## Appendix: Switch factors for unequal slews, a wrong attempt and its repair

A victim wire rises from $0$ to the threshold $V/2$ while its neighbour changes by $\Delta V_a$, counted positive when rising. The neighbour stays between $0$ and $V$, so $|\Delta V_a|\le V$. The constant coupling capacitance $C_c$ is replaced by a grounded capacitance $C_\mathrm{eff}=kC_c$ that draws the same charge in this interval; $k$ is the switch (Miller) factor.

### The wrong attempt

The following argument is **wrong**. The charge drawn by the coupling capacitor is

$$Q=C_c\left(\frac V2-\Delta V_a\right).\tag{1}$$

Dividing by the swing gives

$$k_\mathrm{wrong}=\frac{Q}{C_cV}=\frac12-\frac{\Delta V_a}{V},\tag{2}$$

and hence the false bounds $-1/2$ and $3/2$.

### The symptom

For a quiet neighbour, $\Delta V_a=0$, Eq. (2) gives $1/2$. But a capacitor tied to a fixed potential draws the same current as one tied to ground, so $k$ must be $1$.

### The faulty line

Equation (1) is correct. Equation (2) divides the charge collected up to threshold by the full swing $V$, although the victim has moved by $V/2$.

### The mended derivation

Equal charge requires $C_\mathrm{eff}V/2=Q$, so

$$k=1-\frac{2\Delta V_a}{V},\qquad -1\le k\le3.\tag{3}$$

Let $s=+1,0,-1$ denote a rising, quiet or falling neighbour. For linear ramps starting together, with full-swing times $T_v$ (victim) and $T_a$ (neighbour), threshold comes at $T_v/2$. Then $\Delta V_a=sV\min(1,T_v/2T_a)$ and

$$k=1-s\min(2,T_v/T_a).$$

Equal slews give $0$ and $2$. A neighbour with $T_a\le T_v/2$ completes its swing and gives $C_\mathrm{eff}=-C_c$ for the same direction and $3C_c$ for the opposite direction.

### Size of the error

The slip halves every switch factor. To convert this into delay, let a model line stand for a long ruthenium victim. Its parameters are all assumed, and the results are the model's: resistivity 150 Ω nm, cross-section 12 nm × 25 nm, length $L$ = 100 µm, and ground and coupling capacitances per length $c_g$ = 80 pF/m and $c_c$ = 40 pF/m. The resistance per length is $r$ = 500 Ω/µm.

The victim starts at zero, is driven by an ideal step $V$ at $x=0$, $t=0$, and is open at $x=L$. The neighbour's short edge is a simultaneous step $sV$ in its voltage $v_a$, uniform along the line. The victim voltage obeys

$$(c_g+c_c)\,\partial_tv-c_c\,\partial_tv_a=r^{-1}\partial_x^2v.$$

It therefore jumps to $s\kappa V$, where $\kappa=c_c/(c_g+c_c)$ = 0.333. Since $\kappa<1/2$, the neighbour finishes before the far end reaches threshold. Separation of variables, with $\tau=r(c_g+c_c)L^2$, gives

$$v(L,t)=V\left[1-(1-s\kappa)S(t/\tau)\right],\tag{4}$$

$$S(u)=\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\,e^{-(2n+1)^2\pi^2u/4}.$$

The same solution for a line with purely grounded capacitance $c_g+kc_c$ yields the delay estimate $t_k=u_0rL^2(c_g+kc_c)$, where $S(u_0)=1/2$ and $u_0$ = 0.379. The slip changes this estimate by the fraction

$$\frac{t_{k/2}-t_k}{t_k}=-\frac{kc_c}{2(c_g+kc_c)}.$$

| Neighbour | $k$ | Wrong estimate (ps) | Mended estimate (ps) | Change from slip (%) | Delay from Eq. (4) (ps) |
|---|---|---|---|---|---|
| Same direction | $-1$ | 114 | 75.7 | 50 | 127 |
| Quiet | $1$ | 189 | 227 | -17 | 227 |
| Opposite direction | $3$ | 265 | 379 | -30 | 297 |

Matching charge does not reproduce the delay beside a switching neighbour, but in this model the mended factors $-1$ and $3$ bracket all three delays from Eq. (4). The mended upper estimate exceeds the slowest delay by 27%, whereas the wrong one falls 11% short of it and is no upper bound.

The wrong upper estimate stays below the delay from Eq. (4) for an opposite neighbour, and the gap widens as the coupling grows. The figure shows the far-end delays and their estimates against $c_c$, with $c_g$ = 80 pF/m, $r$ = 500 Ω/µm and $L$ = 100 µm held fixed. All curves start from the delay of the uncoupled line, and the mended estimates with $k=-1$ and $k=3$ enclose the delays for both switching directions over the whole range shown.

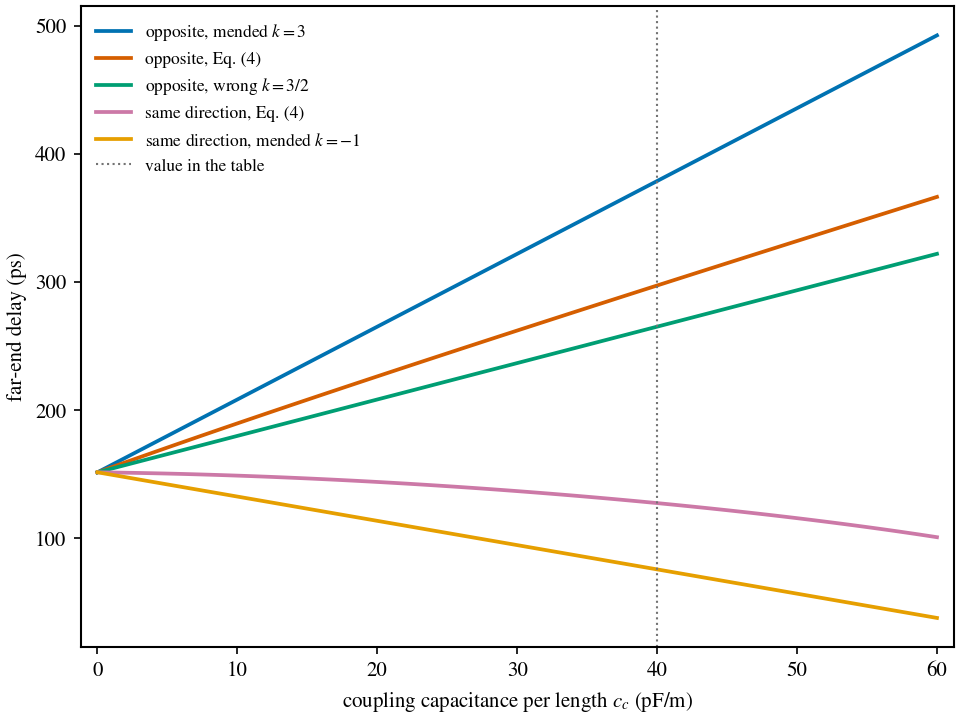

